# Copper ions against a reversed field: limits and scaling of the steady flux

Cu⁺ ions can cross a dielectric against the electric field by thermal diffusion: the concentration gradient gives a net forward diffusive flux, while the field makes the ions drift back. The steady flux that survives is

$$J=\frac{wC_0}{e^{wL/D}-1},\qquad w=-v>0 .$$

Here $C_0$ is the ion concentration at the source, $L$ the film thickness, $D$ the diffusivity and $v$ the drift velocity. This page derives the formula, its limits and its crossovers, then evaluates it for a model porous SiCOH film.

## Premises and signs

- The coordinate $x$ runs from the copper source at $x=0$ to the counter electrode at $x=L$. Positive $J$ and positive $v$ point towards the counter electrode.
- The source holds $C(0)=C_0$ and the counter electrode absorbs, so $C(L)=0$. The counter electrode is the cathode under forward polarity and the anode under reversed polarity. Both boundary conditions are kept in either case.
- The porous film is treated as a uniform medium. $C$ counts ions per total film volume, pores included, and $J$ is per total film area.
- The field is uniform, $D$ is independent of position, and ions are neither trapped nor created inside the film.
- Where voltage appears, drift is linear in the field and the Einstein relation $D=\mu k_BT/q$ holds, with mobility $\mu$ and $q=+e$.

The reverse voltage is $U=\phi(L)-\phi(0)>0$, where $\phi$ is the electrostatic potential.

## From the transport equation to the flux

In the steady state, continuity makes $J$ independent of $x$:

$$J=vC-D\frac{dC}{dx}.$$

The general solution is $C=J/v+Ae^{vx/D}$. The condition $C(L)=0$ gives $A=-(J/v)e^{-vL/D}$, and $C(0)=C_0$ then gives

$$J=\frac{vC_0}{1-e^{-vL/D}} .$$

This holds for both signs of $v$, with the value at $v=0$ taken as a limit. Setting $v=-w$ gives the reverse formula above and the profile

$$\frac{C(x)}{C_0}=\frac{e^{w(L-x)/D}-1}{e^{wL/D}-1}.$$

For $wL/D\gg1$ and away from the absorber, the profile decays as $e^{-x/\lambda}$ with $\lambda=D/w$. The ions form a layer against the source, and its tail feeds the flux.

## Dimensional analysis

Take number, length and time as independent dimensions. The five quantities $J,C_0,w,D,L$ then form two dimensionless groups:

$$g=\frac{JL}{DC_0},\qquad u=\frac{wL}{D}.$$

Dimensional analysis gives $g=g(u)$, and the transport equation supplies the function:

$$g(u)=\frac{u}{e^u-1}.$$

With the Einstein relation, $w=\mu U/L$ and therefore $u=qU/k_BT$. At fixed voltage, thickness and diffusivity drop out of $u$.

Let $f(u)=u/(1-e^{-u})$ be the reduced flux for forward drift of the same speed. Two identities link the polarities:

$$f(u)=e^u g(u),\qquad f(u)-g(u)=u .$$

Reversing the field thus divides the flux by $e^u$, and the difference between forward and reverse fluxes is $wC_0$.

## Weak and strong reverse drift

**Weak drift.** Expand the denominator as $e^u-1=u(1+u/2+u^2/6+\dots)$ and invert the bracket:

$$g=1-\frac u2+\frac{u^2}{12}+\dots$$

In physical variables,

$$J=\frac{DC_0}{L}-\frac{wC_0}{2}+\frac{w^2LC_0}{12D}+\dots$$

The first term is pure diffusion. The second is the drift flux at the mean concentration $C_0/2$ of the linear diffusion profile.

**Strong drift.** Factor out $e^u$ and expand the geometric series:

$$g=ue^{-u}\left(1+e^{-u}+\dots\right),\qquad J\simeq wC_0e^{-wL/D}.$$

The flux tends to zero. Under strong forward drift, by contrast, $f=u(1+e^{-u}+\dots)$ and $J$ tends to $vC_0$.

Each transport parameter reaches these two regimes in its own direction, with the others held fixed:

| Varied | Weak regime | Leading flux and first correction | Strong regime | Leading flux and first correction |
|---|---|---|---|---|
| $w$ | $w\to0$ | $DC_0/L-wC_0/2$ | $w\to\infty$ | $wC_0(e^{-u}+e^{-2u})$ |
| $L$ | $L\to0$ | $DC_0/L-wC_0/2$ | $L\to\infty$ | $wC_0(e^{-u}+e^{-2u})$ |
| $D$ | $D\to\infty$ | $DC_0/L-wC_0/2$ | $D\to0$ | $wC_0(e^{-u}+e^{-2u})$ |

Between the limits, local power-law exponents follow by differentiation:

$$\frac{\partial\ln J}{\partial\ln D}=f,\qquad \frac{\partial\ln J}{\partial\ln L}=-f,\qquad \frac{\partial\ln J}{\partial\ln w}=1-f .$$

Since $f\to1+u/2$ for weak drift and $f\to u$ for strong drift, the exponents grow without bound as $u$ increases.

**Thickness needs a stated constraint.** Doubling $L$ at fixed field doubles $u$, so

$$\frac{J(2L)}{J(L)}=\frac{e^u-1}{e^{2u}-1}=\frac1{e^u+1}.$$

Doubling $L$ at fixed voltage leaves $u$ unchanged and halves the flux.

## Temperature

Let $D=D_\infty e^{-E_a/k_BT}$, with $D_\infty$, $E_a$, $C_0$ and $U$ independent of temperature. Differentiating $\ln J$ with respect to $1/k_BT$ gives the apparent activation energy

$$E_{\rm app}=-\frac{\partial\ln J}{\partial(1/k_BT)}=E_a+k_BT\,[f(u)-1].$$

Its two regimes are

$$E_{\rm app}=E_a+\frac{qU}{2}+\frac{(qU)^2}{12k_BT}+\dots\qquad(k_BT\gg qU),$$

$$E_{\rm app}=E_a+qU-k_BT+qUe^{-u}+\dots\qquad(k_BT\ll qU).$$

At low temperature the electrostatic climb $qU$ adds to the migration barrier. The term $-k_BT$ comes from the prefactor $u$.

## Where the crossovers lie

For forward drift, the leading laws $f=1$ and $f=u$ meet at $u=1$. For reverse drift, the leading laws $g=1$ and $g=ue^{-u}$ do not meet: $ue^{-u}$ has its maximum $1/e$ at $u=1$. The reverse crossover therefore needs its own definition. Two are useful.

1. **Half flux.** Setting $g=1/2$ gives $e^u=1+2u$, whose positive root is $u=$ 1.26.
2. **Middle slope.** The steepness of a semilogarithmic plot is

$$-\frac{d\ln g}{du}=\frac1{1-e^{-u}}-\frac1u,$$

which runs from $1/2$ at weak drift to $1$ at strong drift. It equals $3/4$ at $u=$ 3.59.

A tolerance $\epsilon$ marks the edges of the regimes. Relative to the full flux, the law $g=1$ is too high by $(e^u-1)/u-1$, and the law $g=ue^{-u}$ is too low by $e^{-u}$. For $\epsilon=$ 0.01, the constant law serves up to $u=$ 0.0199, and the exponential law serves from $u=$ 4.61.

The full flux leaves the constant law $g=1$ and approaches $ue^{-u}$ from above, while the two leading laws never meet. All three are plotted against $u$ with a logarithmic flux axis, and vertical lines mark half flux and the middle slope. In these reduced variables no other parameter has to be fixed.

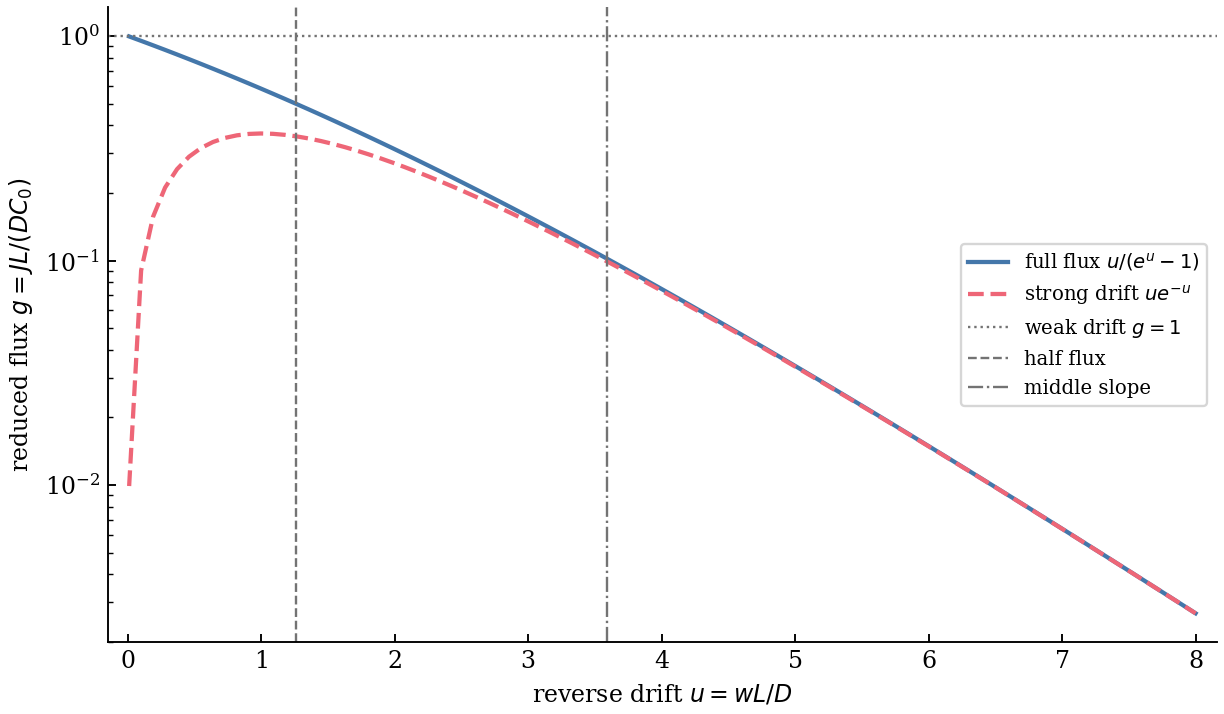

## Source concentration and the uniform field

In a uniform field $J$ is proportional to $C_0$. The ions' own charge limits this scaling. Suppose Cu⁺ is the sole space charge and the permittivity $\varepsilon$ is constant. Write

$$\phi(x)-\phi(0)=\frac{Ux}{L}+\phi_1(x),\qquad \phi_1''=-\frac{qC}{\varepsilon},\qquad \phi_1(0)=\phi_1(L)=0 .$$

With $\psi=q[\phi(x)-\phi(0)]/k_BT$, the flux equation becomes $J=-De^{-\psi}(Ce^{\psi})'$. Integration across the film gives

$$J=\frac{DC_0}{\int_0^L e^{\psi}dx}.$$

Now bound $\phi_1$:

- Integrating from $x$ to $L$ instead shows that $C\ge0$ and $Ce^\psi\le C_0$.
- Since $C\ge0$, $\phi_1$ is concave with zero end values, so $\phi_1\ge0$.
- Hence $\psi\ge0$ under reverse bias, and $C\le C_0$.
- Therefore $\phi_1\le qC_0x(L-x)/2\varepsilon\le qC_0L^2/8\varepsilon$.

The integral grows by a factor between $1$ and $e^\gamma$, so

$$e^{-\gamma}\le\frac{J}{J_{\rm uniform}}\le1,\qquad \gamma=\frac{q^2C_0L^2}{8\varepsilon k_BT}.$$

At $U=0$ the leading correction follows from the linear profile. With $s=x/L$,

$$\phi_1=\frac{qC_0L^2}{\varepsilon}\left(\frac s3-\frac{s^2}2+\frac{s^3}6\right).$$

The mean of the bracket is $1/24$, so $J=(DC_0/L)(1-\gamma/3+\dots)$. Small $C_0$ means $\gamma\ll1$. For large $C_0$ the bound no longer secures the uniform-field premise, and linear scaling cannot be inferred from it.

## Numbers for a model porous SiCOH film

The film is 50 nm thick and held at 400 K. The model parameters are assumed:

- Diffusivity at this temperature: 10⁻¹⁴ cm²/s
- Source concentration: 10¹⁴ cm⁻³
- Relative permittivity: 2.5
- Migration barrier: 0.9 eV

The results below belong to this model.

The thermal voltage $k_BT/q$ is 34.5 mV, and the zero-field flux $DC_0/L$ is 2.00 × 10⁵ cm⁻² s⁻¹. Half flux is reached at $U=$ 43.3 mV and the middle slope at 124 mV. At the tolerance above, the constant law ends at 0.685 mV and the exponential law begins at 159 mV.

| $U$ (mV) | $u$ | $g$ | $1-u/2$ | $ue^{-u}$ | $J$ (cm⁻² s⁻¹) |
|---|---|---|---|---|---|
| 5 | 0.145 | 0.929 | 0.927 | 0.125 | 1.86 × 10⁵ |
| 50 | 1.45 | 0.444 | 0.275 | 0.340 | 8.88 × 10⁴ |
| 200 | 5.80 | 0.0176 | −1.90 | 0.0175 | 3520 |
| 500 | 14.5 | 7.27 × 10⁻⁶ | −6.25 | 7.27 × 10⁻⁶ | 1.45 |

The linear form turns negative for $u>2$, as in the last two rows, while the full flux stays positive.

At 200 mV the decay length $\lambda=L/u$ is 8.62 nm. The local thickness exponent at fixed field is −5.82. Doubling the thickness at that field multiplies the flux by 0.00301, against $1/2$ at fixed voltage.

At 500 mV the forward flux exceeds the reverse flux by the factor $e^u=$ 1.99 × 10⁶. The apparent activation energy is 1.37 eV.

The space-charge parameter is $\gamma=$ 0.00656. Under the stated premises, the ions' own charge lowers each flux in the table by at most 0.65 %.